# How the solubility of interstitial nickel responds to a change

Silicon containing neutral interstitial nickel, Ni$_i^0$, is in equilibrium with NiSi$_2$ at 1100 K. One condition is then changed:

- **A.** The temperature is lowered to 1000 K.
- **B.** Pure nickel replaces NiSi$_2$ as the contacting phase, and no silicide can nucleate.
- **C.** Acceptor doping lowers the Fermi level by 0.2 eV.
- **D.** A thin (001) silicon layer is put under 1 percent biaxial tension, while the unstrained substrate below it still touches NiSi$_2$.

In which direction, and by what factor, does the equilibrium concentration of Ni$_i^0$ change?

## The result to be used

Let $n$ nickel atoms occupy $N$ equivalent interstitial sites without interacting. Each has $g$ internal states. The formation energy $E_f$ and formation entropy $S_f$ refer to moving one atom from pure solid nickel into a site. $S_f$ excludes the entropy of site choice and the term $k\ln g$. The external pressure is zero, and

$$\delta\mu=\mu_{\rm Ni}-\mu_{\rm Ni}^{\rm pure}$$

measures the chemical potential from pure nickel at the same temperature. Relative to nickel-free silicon, the grand potential is

$$\Omega=n(E_f-TS_f-\delta\mu)-kT\left[\ln\binom{N}{n}+n\ln g\right].$$

For large $n$ and $N-n$, Stirling's formula turns $\partial\Omega/\partial n=0$ into

$$\frac{n}{N-n}=z,\qquad z=g\,e^{S_f/k}\,e^{-(E_f-\delta\mu)/kT}.$$

The occupied fraction is $z/(1+z)$. For $z\ll1$ it becomes $z$, so with $N_{\rm site}$ sites per volume

$$[{\rm Ni}_i^0]=g\,N_{\rm site}\,e^{S_f/k}\,e^{-(E_f-\delta\mu)/kT}.$$

The contacting phase sets $\delta\mu$. Silicon is present in bulk, so to leading order in the small occupancy its chemical potential is that of pure silicon. Equilibrium of Ni + 2 Si ⇌ NiSi$_2$ then requires

$$\delta\mu=\Delta G=\Delta H-T\Delta S,$$

where $\Delta H$ and $\Delta S$ are the formation enthalpy and entropy of one NiSi$_2$ unit from the pure solids. If $\delta\mu$ exceeds $\Delta G$, growth of NiSi$_2$ lowers the grand potential. With $\Delta G<0$, NiSi$_2$ therefore sets a lower limit than pure nickel, for which $\delta\mu=0$. Inserting $\Delta G$ gives the solubility

$$c_s=g\,N_{\rm site}\,e^{(S_f-\Delta S)/k}\,e^{-Q/kT},\qquad Q=E_f-\Delta H.$$

With $E_f$, $S_f$, $\Delta H$ and $\Delta S$ independent of temperature, a plot of $\ln c_s$ against $1/T$ has slope $-Q/k$. Here $Q$ is the heat of solution from NiSi$_2$.

## The starting point

The model uses these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $N_{\rm site}$ | 5 × 10²² cm$^{-3}$ |
| $g$ | 1 |
| $E_f$ | 0.8 eV |
| $S_f/k$ | 2.5 |
| $\Delta H$ | −0.9 eV |
| $\Delta S/k$ | −0.5 |

They give $Q$ = 1.70 eV and, at 1100 K, $\Delta G$ = −0.853 eV. The starting solubility is $c_s$ = 1.63 × 10¹⁶ cm$^{-3}$. All concentrations and factors below belong to this model.

## A. Lower temperature

**Reasoning.** $Q$ is positive, so cooling lowers the solubility. The sensitivity is

$$\frac{d\ln c_s}{d\ln T}=\frac{Q}{kT},$$

which is 17.9 at the starting temperature. The temperature falls by 9.09 percent, so $\ln c_s$ should fall by about 1.63, a reduction by a factor of 5.11. This estimate is too small, because the slope $d\ln c_s/dT=Q/kT^2$ grows during cooling.

**Calculation.** With $T_2$ the lower temperature,

$$\frac{c_s(T)}{c_s(T_2)}=\exp\left[\frac{Q}{k}\left(\frac1{T_2}-\frac1T\right)\right].$$

The solubility falls by a factor of 6.01, to 2.72 × 10¹⁵ cm$^{-3}$. If silicon saturated at 1100 K regains equilibrium with NiSi$_2$ at 1000 K, 83.4 percent of its interstitial nickel leaves solution.

## B. Pure nickel instead of NiSi$_2$

**Reasoning.** A nickel atom no longer has to be extracted from the silicide. The free-energy cost $-\Delta G$ disappears, so the concentration rises. This cost is 8.99 times $kT$, which corresponds to 3.91 decades.

**Calculation.** Setting $\delta\mu=0$ multiplies the concentration by

$$e^{-\Delta G/kT},$$

which equals 8060. The new concentration is 1.32 × 10²⁰ cm$^{-3}$. The dilute formula exceeds the full occupancy $z/(1+z)$ by the relative amount $z$, here 0.26 percent.

This state is supersaturated with respect to NiSi$_2$, so it requires the stated block on nucleation. The Arrhenius slope also changes, from $-Q/k$ to $-E_f/k$. Cooling to 1000 K now reduces the concentration by a factor of 2.33, compared with 6.01 in case A. The advantage of pure nickel over NiSi$_2$ therefore grows on cooling, to a factor of 2.08 × 10⁴.

The plot below shows the equilibrium concentration of Ni$_i^0$ against inverse temperature for the two contacting phases, with $E_f$, $S_f$, $\Delta H$ and $\Delta S$ held at their assumed values. The NiSi$_2$ line is the steeper one, so the gap between the lines widens from 1100 K to 1000 K.

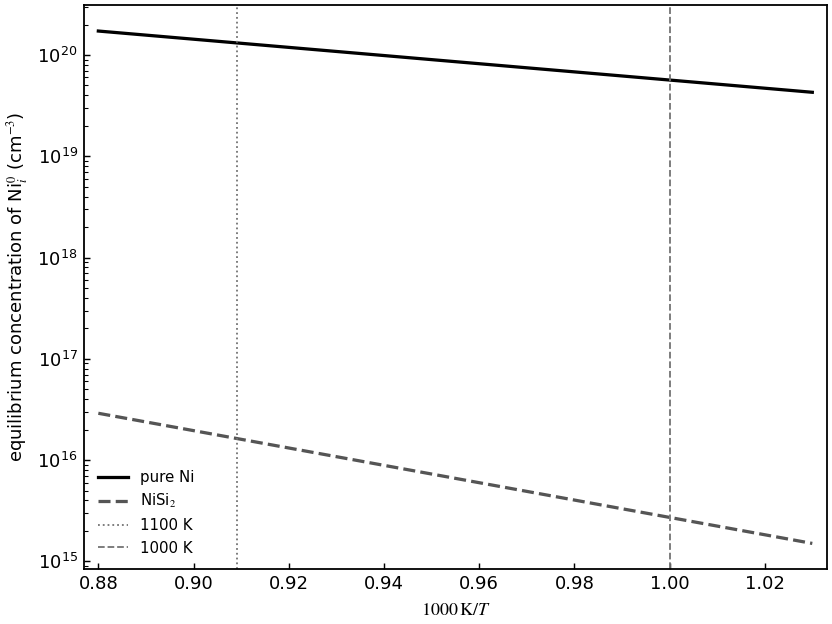

## C. Lower Fermi level

**Reasoning.** Forming Ni$_i^0$ exchanges no electrons with the crystal, so its formation energy contains no Fermi level. Let the acceptors neither bind nickel nor alter $E_f$, $S_f$ or the number of available sites. With NiSi$_2$ still fixing $\delta\mu$, the neutral concentration does not change.

**Calculation.** The factor for Ni$_i^0$ is 1. The total nickel concentration can behave differently. If the model also contains a singly positive interstitial, its formation energy includes $+E_F$, because the removed electron enters the reservoir at the Fermi level $E_F$. Lowering $E_F$ by $\Delta$ multiplies that species by

$$e^{\Delta/kT},$$

which equals 8.25. The total then rises while the neutral part stays fixed.

## D. Biaxial tension

**Reasoning.** Let one interstitial expand the crystal isotropically by an assumed relaxation volume $\Delta V$ = 5 Å$^3$. Tension does positive work during this expansion, so it lowers the formation energy and raises the concentration. Nickel exchange with the unstrained substrate keeps $\delta\mu$ at the value set by NiSi$_2$.

**Calculation.** Let $\varepsilon$ be the in-plane strain. The free surface has no normal stress, hence $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$, and linear elasticity gives the in-plane stress

$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon.$$

Each of the two stressed directions receives one third of the expansion. To first order in the strain and in the nickel concentration, the formation energy therefore falls by

$$W=\frac23\,\sigma\,\Delta V.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) are taken as temperature-independent in the model. They give $\sigma$ = 1.80 GPa and $W$ = 37.5 meV. With $S_f$ unchanged by strain, the concentration per unit of unstrained volume rises by the factor $e^{W/kT}$ = 1.49. A negative $\Delta V$ would reverse the sign of the effect.

## Comparison

| Change | Change in $\ln[{\rm Ni}_i^0]$ | New/old concentration |
|---|---:|---:|
| A. Cooling | −1.79 | 0.166 |
| B. Pure nickel | 8.99 | 8060 |
| C. Lower Fermi level | 0 | 1 |
| D. Tension | 0.396 | 1.49 |

At fixed temperature, each response follows from one question: by how much does $E_f-TS_f-\delta\mu$ change, in units of $kT$? Case B changes $\delta\mu$, case D changes $E_f$, and case C changes neither for the neutral interstitial. When the temperature changes with NiSi$_2$ present, the heat of solution $Q$ determines the response.